# Depth window for melting a buried layer beneath a solid surface

## The problem

**Student:** A laser pulse heats a stack from the top, so the surface is its hottest plane. How can a buried layer melt while the cap above it stays solid?

**Lecturer:** It needs a lower melting point, and it has to lie close enough to the surface. To find how close, let the sample fill the half-space $z\ge 0$, with $z$ measured downward, and let it start at a uniform temperature $T_0$. The cap and the substrate melt at $T_s$, the layer melts at $T_b$, and $T_0<T_b<T_s$.

From $t=0$ to the end of the pulse at $t_p$, a constant flux $q>0$ enters uniformly over the surface. This is the absorbed flux, counted after reflection. It is deposited in the plane $z=0$, and no heat is lost through that plane. Heat moves by Fourier's law. The conductivity $k$ and the heat capacity per volume $C$ are independent of temperature, and the diffusivity is $D=k/C$.

**Student:** The layer is a different material. Why doesn't it get its own $k$ and $C$?

**Lecturer:** Our premise is that it is thermally matched: it has the same $k$ and $C$ as its surroundings, and its interfaces have no thermal resistance. We also take it to be thin, so that its temperature is that of a single plane at depth $z$. For a matched layer of finite thickness, read $z$ as the depth of its upper face. We shall show that the temperature falls with depth, so that face reaches $T_b$ first.

While everything is solid, the temperature rise $\Theta=T-T_0$ obeys

$$\frac{\partial\Theta}{\partial t}=D\frac{\partial^2\Theta}{\partial z^2},\qquad \Theta(z,0)=0,\qquad -k\,\frac{\partial\Theta}{\partial z}\bigg|_{z=0}=q. \tag{1}$$

We seek solutions that are continuous, smooth for $t>0$, and decay with their derivatives fast enough at large depth for integrals over $z$ to converge and for boundary terms at infinity to vanish.

**Student:** There is no latent heat in (1). How can it decide a question about melting?

**Lecturer:** The question is which melting point is reached first. Let $t_s$ be the time at which the solution of (1), with the flux left on, brings the surface to $T_s$. Let $t_b$ be the time at which it brings the layer to $T_b$. Before the earlier of these times nothing has melted and no latent heat has been taken up, so (1) describes the sample up to the first event and decides which event that is. If the layer comes first, $t_s$ is the time at which the surface *would* reach $T_s$ without any melting. We require $t_s\le t_p$, so that the flux stays on throughout the comparison.

**Student:** Then what is the claim?

**Lecturer:** Define

$$\operatorname{erfc}u=\frac{2}{\sqrt\pi}\int_u^\infty e^{-v^2}\,dv,\qquad \operatorname{ierfc}u=\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u,$$

and abbreviate

$$g(u)=\sqrt\pi\,\operatorname{ierfc}u,\qquad \eta=\frac{T_b-T_0}{T_s-T_0},$$

so that $0<\eta<1$. The claim is

$$t_b<t_s\quad\Longleftrightarrow\quad \sqrt\pi\,\operatorname{ierfc}\!\left(\frac{z}{2\sqrt{Dt_s}}\right)>\frac{T_b-T_0}{T_s-T_0}. \tag{2}$$

We shall derive it once from a scaling symmetry and once by adding up the responses to short bursts of heat.

## First derivation: scaling

**Lecturer:** Leave the flux on for all $t>0$. If $\Theta(z,t)$ solves (1), then so does $\lambda^{-1}\Theta(\lambda z,\lambda^2t)$ for any $\lambda>0$. Both sides of the heat equation acquire the same factor $\lambda$, the initial value stays zero, and the surface gradient is unchanged.

**Student:** That gives a family of solutions. It doesn't show that they are the same solution.

**Lecturer:** For that we need uniqueness. The difference $W$ of two solutions obeys the heat equation with zero initial value and zero surface gradient. Integration by parts gives

$$\frac{d}{dt}\int_0^\infty W^2\,dz=2D\int_0^\infty W\,\frac{\partial^2W}{\partial z^2}\,dz=-2D\int_0^\infty\left(\frac{\partial W}{\partial z}\right)^2dz\le 0 .$$

The integral of $W^2$ starts at zero, cannot grow and cannot be negative. Hence $W=0$, and $\Theta(z,t)=\lambda^{-1}\Theta(\lambda z,\lambda^2t)$ for every $\lambda$. Choosing $\lambda$ proportional to $t^{-1/2}$ shows that $\Theta$ is $\sqrt t$ times a function of $z/\sqrt t$. We write this as

$$\Theta=\frac{2q}{k}\sqrt{Dt}\;f(u),\qquad u=\frac{z}{2\sqrt{Dt}},$$

with a dimensionless function $f$. Since $\partial u/\partial t=-u/(2t)$, the derivatives are

$$\frac{\partial\Theta}{\partial z}=\frac qk\,f',\qquad \frac{\partial^2\Theta}{\partial z^2}=\frac{q}{2k\sqrt{Dt}}\,f'',\qquad \frac{\partial\Theta}{\partial t}=\frac qk\sqrt{\frac Dt}\,\bigl(f-uf'\bigr).$$

Problem (1) becomes an ordinary differential equation,

$$f''+2uf'-2f=0,\qquad f'(0)=-1,\qquad f,\,f'\to0\ \text{ as } u\to\infty. \tag{3}$$

**Student:** Its coefficients aren't constant. Do I have to guess the answer?

**Lecturer:** Differentiate it once. The terms in $f'$ cancel and leave $f'''+2uf''=0$, so $f''=Ae^{-u^2}$. Integrating inward from infinity, where $f'$ vanishes, gives $f'=-\tfrac12A\sqrt\pi\operatorname{erfc}u$. The surface condition fixes $A=2/\sqrt\pi$, so $f'=-\operatorname{erfc}u$. Now (3) itself supplies $f$:

$$f=\tfrac12f''+uf'=\frac{e^{-u^2}}{\sqrt\pi}-u\operatorname{erfc}u=\operatorname{ierfc}u .$$

This vanishes at infinity, as required. The temperature rise is

$$\Theta(z,t)=\frac{2q}{k}\sqrt{\frac{Dt}{\pi}}\;g\!\left(\frac{z}{2\sqrt{Dt}}\right). \tag{4}$$

Because $g(0)=1$, the factor in front of $g$ is the rise at the surface. Setting it equal to $T_s-T_0$ gives

$$t_s=\frac{\pi k^2(T_s-T_0)^2}{4Dq^2},\qquad \Theta(z,t_s)=(T_s-T_0)\,g\!\left(\frac{z}{2\sqrt{Dt_s}}\right). \tag{5}$$

**Student:** That is a temperature at one instant, whereas (2) compares two times. Couldn't the layer pass $T_b$ earlier and be cooler again at $t_s$?

**Lecturer:** Insert $f$ into the derivatives:

$$\frac{\partial\Theta}{\partial t}=\frac qk\sqrt{\frac{D}{\pi t}}\;e^{-u^2}>0,\qquad \frac{\partial\Theta}{\partial z}=-\frac qk\operatorname{erfc}u<0 .$$

While the flux is on, every plane warms steadily. Therefore $t_b<t_s$ is equivalent to $\Theta(z,t_s)>T_b-T_0$. Divide by $T_s-T_0$ and use (5), and you have (2). The second inequality shows that the temperature falls with depth. When the layer reaches $T_b$ with the surface still below $T_s$, the whole cap is therefore solid.

**Student:** Where is the window of depths?

**Lecturer:** The function $g$ has the slope $g'=-\sqrt\pi\operatorname{erfc}u<0$ and runs from 1 at $u=0$ to 0 at infinity. The equation $g(u_*)=\eta$ thus has a single positive root, and (2) becomes

$$0<z<z_{\max},\qquad z_{\max}=2u_*\sqrt{Dt_s}=\sqrt\pi\,u_*\,\frac{k(T_s-T_0)}{q}. \tag{6}$$

The three temperatures fix $u_*$. At fixed temperatures and conductivity, doubling the flux halves the window. As $T_b$ approaches $T_s$, $\eta$ tends to 1 and the window closes.

**Student:** The surface gradient has magnitude $q/k$. Why not divide the difference of the melting points by it and call $k(T_s-T_b)/q$ the window?

**Lecturer:** That gives a lower bound. Since $g''=2e^{-u^2}>0$, the curve lies above its tangent at the origin: $g(u)>1-\sqrt\pi\,u$ for $u>0$. At the root this reads $\sqrt\pi\,u_*>1-\eta$, and (6) gives

$$z_{\max}>\frac{k(T_s-T_b)}{q}. \tag{7}$$

The flux that passes depth $z$ is $q\operatorname{erfc}u$, less than $q$, because the rest is being stored in the material above. The profile flattens with depth and reaches $T_b$ farther down than your straight line does.

## Second derivation: adding up bursts of heat

**Student:** All of that rested on the scaling form. Can you reach (2) without it?

**Lecturer:** Start again from (1), and this time allow any bounded, piecewise continuous flux $q(t)$. Take the Fourier cosine transform in depth, with wavenumber $\kappa$:

$$\hat\Theta(\kappa,t)=\int_0^\infty\Theta(z,t)\cos\kappa z\,dz,\qquad \Theta(z,t)=\frac2\pi\int_0^\infty\hat\Theta(\kappa,t)\cos\kappa z\,d\kappa .$$

**Student:** Each cosine has zero slope at the surface. How can they represent a profile whose slope there is $-q/k$?

**Lecturer:** The inversion formula represents the even extension of $\Theta$, which is continuous and has a kink at $z=0$. We do not differentiate that formula. We transform the differential equation, and the slope enters as a boundary term. Two integrations by parts give

$$\int_0^\infty\frac{\partial^2\Theta}{\partial z^2}\cos\kappa z\,dz=-\frac{\partial\Theta}{\partial z}\bigg|_{z=0}-\kappa^2\hat\Theta=\frac{q(t)}{k}-\kappa^2\hat\Theta .$$

With $D/k=1/C$, each wavenumber obeys its own first-order equation,

$$\frac{\partial\hat\Theta}{\partial t}+D\kappa^2\hat\Theta=\frac{q(t)}{C},\qquad \hat\Theta(\kappa,0)=0 .$$

The integrating factor $e^{D\kappa^2t}$ solves it:

$$\hat\Theta(\kappa,t)=\frac1C\int_0^t q(t-s)\,e^{-D\kappa^2s}\,ds .$$

Here $s$ is the age of a portion of heat, the time since it entered. To invert the transform, exchange the integrals over $\kappa$ and $s$ and use the Gaussian integral

$$\int_0^\infty e^{-D\kappa^2s}\cos\kappa z\,d\kappa=\frac12\sqrt{\frac{\pi}{Ds}}\;e^{-z^2/(4Ds)} .$$

The result is

$$\Theta(z,t)=\int_0^t q(t-s)\,G(z,s)\,ds,\qquad G(z,s)=\frac{e^{-z^2/(4Ds)}}{C\sqrt{\pi Ds}} . \tag{8}$$

The kernel $G$ is the temperature rise, per unit energy per area, a time $s$ after a burst of heat at the surface. It satisfies $C\int_0^\infty G\,dz=1$, so the energy of each burst stays in the solid.

**Student:** At the surface $G$ diverges as $s\to0$. Was the exchange of integrals allowed?

**Lecturer:** Replace the cosine by 1 and the flux by its bound. The integral over $\kappa$ is then proportional to $s^{-1/2}$, which is integrable from 0 to $t$. The double integral converges absolutely, so Fubini's theorem permits the exchange.

Now take the flux constant and substitute $s=tw^2$, for which $ds/\sqrt s=2\sqrt t\,dw$. Using $1/(C\sqrt D)=\sqrt D/k$, we get

$$\Theta(z,t)=\frac{2q}{k}\sqrt{\frac{Dt}{\pi}}\int_0^1\exp\!\left(-\frac{z^2}{4Dt\,w^2}\right)dw . \tag{9}$$

At the surface the integral equals 1. At depth $z$ it is therefore the ratio of the local rise to the surface rise, and it depends on the single combination $u=z/(2\sqrt{Dt})$.

**Student:** So the scaling variable has come out of the calculation. But that integral doesn't look like an error function.

**Lecturer:** Integrate by parts, and then put $v=u/w$, for $u>0$:

$$\int_0^1e^{-u^2/w^2}dw=\Bigl[w\,e^{-u^2/w^2}\Bigr]_0^1-2u^2\int_0^1\frac{e^{-u^2/w^2}}{w^2}\,dw=e^{-u^2}-2u\int_u^\infty e^{-v^2}dv .$$

The right side is $e^{-u^2}-\sqrt\pi\,u\operatorname{erfc}u$, which is $g(u)$.

**Student:** You still need the ordering in time, and you may not borrow it from the first derivation.

**Lecturer:** For constant flux, (8) is $q\int_0^tG(z,s)\,ds$. The kernel is positive, so this integral increases strictly with its upper limit. The two times are defined by

$$q\int_0^{t_b}G(z,s)\,ds=T_b-T_0,\qquad q\int_0^{t_s}G(0,s)\,ds=T_s-T_0 .$$

Hence $t_b<t_s$ is equivalent to $q\int_0^{t_s}G(z,s)\,ds>T_b-T_0$. Divide this by the equation that defines $t_s$. The flux cancels, and (9) turns the condition into

$$\frac{\int_0^{t_s}G(z,s)\,ds}{\int_0^{t_s}G(0,s)\,ds}=g\!\left(\frac{z}{2\sqrt{Dt_s}}\right)>\eta ,$$

which is (2). The window follows from the same integral. For every $w$ between 0 and 1, the integrand $e^{-u^2/w^2}$ falls from 1 to 0 as $u$ grows. So does the integral, and it crosses $\eta$ once, at $u_*$. The depths that satisfy (2) are those below $2u_*\sqrt{Dt_s}$ in value, as in (6).

## What each route assumes

**Student:** Two methods agree. Does that confirm the physical premises?

**Lecturer:** No. Both start from (1), so their agreement checks the solution of (1). They share these premises:

- Heat flows in one dimension by Fourier's law, in a half-space that starts at a uniform temperature.
- The absorbed flux enters in the surface plane, with no source in the interior and no loss.
- The coefficients $k$ and $C$ are constant and the same in cap, layer and substrate, with no interface resistance.
- No phase change occurs before one of the melting points is reached.
- The flux is constant up to $t_s$, which requires $t_s\le t_p$.

Criterion (2) concerns the onset of melting. The melted thickness depends on the latent heat, which (1) does not contain.

**Student:** And where do the routes differ?

**Lecturer:** The first needs the problem to be unchanged by rescaling, so the geometry and the heating must contain no length or time of their own. That is why we left the flux on, and it is where matching enters: a matched layer puts neither its depth nor its thickness into (1). This route uses the constancy of the flux at its first step. It also needs uniqueness, which we proved from the decay at large depth.

The second needs linearity, so that responses add. It needs coefficients independent of depth, so that the wavenumbers decouple, and independent of time, so that the kernel depends on the age $s$ alone. Its mathematical tools are Fourier inversion and Fubini's theorem. It assumes no scaling form, and it uses the constancy of the flux after (8) has been obtained. Equation (8) therefore also covers the time after the pulse, as long as nothing has melted.

**Student:** I distrust the last shared premise. By (6), I can make the window as deep as I like by lowering the flux.

**Lecturer:** Lowering the flux lengthens $t_s$, and the pulse has to last that long. By (5), the condition $t_s\le t_p$ means $q\ge q_0$, where

$$q_0=\frac{\sqrt\pi\,k(T_s-T_0)}{2\sqrt{Dt_p}} . \tag{10}$$

The widest window that (6) gives for a fixed pulse length is thus $2u_*\sqrt{Dt_p}$, at $q=q_0$. For a weaker pulse, use (4) at $t_p$. With $u_p=z/(2\sqrt{Dt_p})$, the rise at depth $z$ is then $(q/q_0)(T_s-T_0)\,g(u_p)$. In terms of the absorbed fluence $\Phi=qt_p$ and of $\Phi_0=q_0t_p$, this solution brings the layer to $T_b$ by the end of the pulse, with the surface below $T_s$, for

$$\frac{\eta}{g(u_p)}\,\Phi_0\le\Phi<\Phi_0 . \tag{11}$$

This interval is nonempty when $g(u_p)>\eta$, which is (2) with $t_s=t_p$.

**Student:** Heat keeps moving downward after the pulse. Couldn't a layer just outside that window melt late?

**Lecturer:** It can, and the second route shows how far outside it may lie. For $t>t_p$, equation (8) gives

$$\Theta=q\int_{t-t_p}^{t}G(z,s)\,ds,\qquad \frac{\partial\Theta}{\partial t}=q\,\bigl[G(z,t)-G(z,t-t_p)\bigr].$$

The surface cools from $t_p$ on, because $G(0,s)$ decreases with $s$. For a buried plane, write $r=(t-t_p)/t_p$ and compare the logarithms of the two kernels. The plane keeps warming as long as $u_p^2$ exceeds $\tfrac12r(1+r)\ln(1+1/r)$.

That expression runs from 0 to infinity with $r$. Its derivative, $\tfrac12[(1+2r)\ln(1+1/r)-1]$, is positive because $\ln(1+1/r)>1/(1+r)$. Each buried plane therefore has a single temperature peak, at

$$u_p^2=\tfrac12\,r(1+r)\ln\!\left(1+\frac1r\right). \tag{12}$$

The integral from $t-t_p$ to $t$ is a difference of two expressions of the form (9). For $q=q_0$ the peak equals $T_b$ when

$$\sqrt{1+r}\;g\!\left(\frac{u_p}{\sqrt{1+r}}\right)-\sqrt r\;g\!\left(\frac{u_p}{\sqrt r}\right)=\eta . \tag{13}$$

Together, (12) and (13) fix a depth $z_{\rm late}=2u_p\sqrt{Dt_p}$. The peak temperature falls with depth because $G$ does. Any shallower layer thus reaches $T_b$ beneath a solid surface if $q$ is close enough to $q_0$ from below. Criterion (2) asks whether the layer gets there before $t_s$, and (13) also admits the time after the pulse.

## A model stack

**Student:** What does this give for an InAs layer under a GaAs cap and a pulse of 25 ns?

**Lecturer:** We treat a thermally matched model of that stack, starting from $T_0$ = 300 K. Its parameters are assumed round values: $T_b$ = 1200 K for the layer, $T_s$ = 1500 K for the cap, and $k$ = 20 W/(m K) and $C$ = 2 J/(cm³ K) throughout. The results are those of the model and are not measured properties of the two compounds.

The diffusivity is 0.100 cm²/s, and $2\sqrt{Dt_p}$ = 1000 nm. Choose $t_s=t_p$. Equation (10) then gives an absorbed flux of 4.25 × 10⁶ W/cm², or a fluence $\Phi_0$ of 0.106 J/cm². The temperature ratio is $\eta$ = 0.750, the root is $u_*$ = 0.154, and the window extends to

$z_{\max}$ = 154 nm.

The straight-line bound (7) gives 141 nm. For three cap thicknesses, criterion (2) reads as follows.

| Depth of layer (nm) | $u_p$ | $g(u_p)$ | First to reach its melting point |
|---|---|---|---|
| 50 | 0.0500 | 0.914 | layer |
| 100 | 0.100 | 0.833 | layer |
| 200 | 0.200 | 0.685 | surface |

**Student:** How much margin does the middle case leave?

**Lecturer:** Solving (4) for $\Theta=T_b-T_0$ at a depth of 100 nm gives $t_b$ = 21.0 ns. The surface is then at $T_0+(T_s-T_0)\sqrt{t_b/t_s}$ = 1400 K, which is 100 K below its melting point. By (11), the absorbed fluence can lie between 0.0958 and 0.106 J/cm².

**Student:** And does late heating rescue the deepest layer in the table?

**Lecturer:** No. Equations (12) and (13) give $z_{\rm late}$ = 157 nm, with the peak at that depth arriving 0.27 ns after the pulse ends. In this model, a layer shallower than 154 nm can begin to melt beneath a solid surface during the pulse. A layer between that depth and 157 nm can begin to melt after the pulse. A layer at 200 nm stays below $T_b$ for every constant-flux pulse of this length that keeps the surface below $T_s$.

The temperature $T=T_0+\Theta$ from (4), which contains no latent heat, is plotted against depth for the flux $q_0$ at two times. At $t_b$ = 21.0 ns the profile reaches $T_b$ at the middle layer, 100 nm deep, while the surface is still below $T_s$. At $t_s$ = 25 ns it starts from $T_s$ and crosses $T_b$ at $z_{\max}$ = 154 nm, whereas its tangent at the surface crosses already at 141 nm, the bound (7).

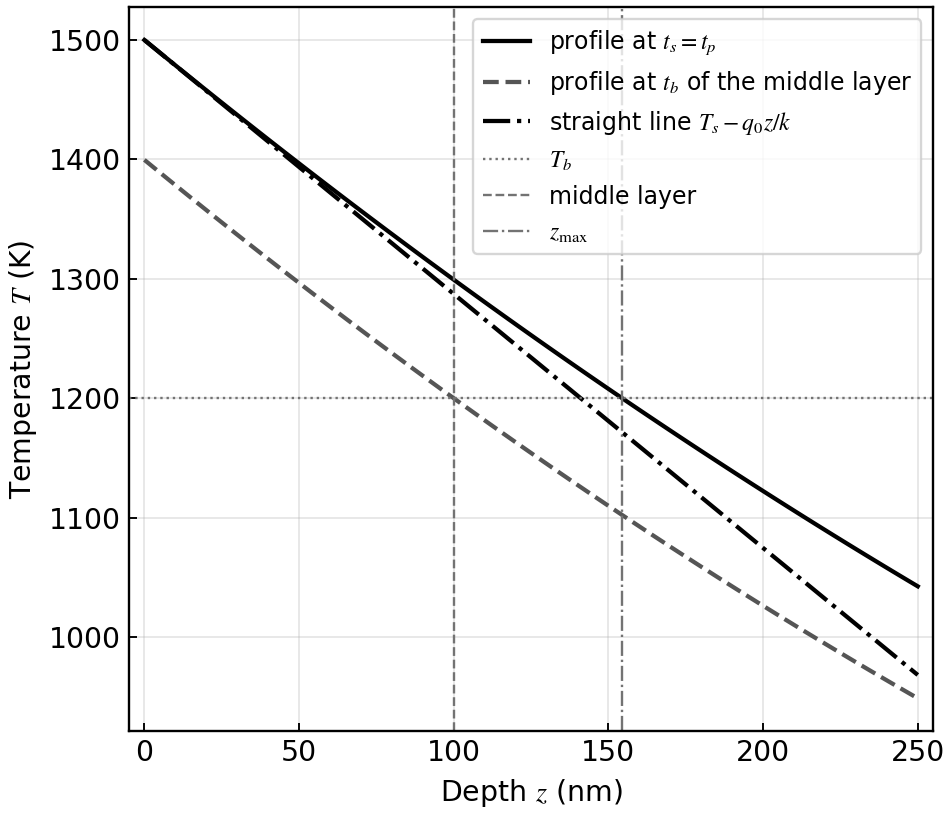

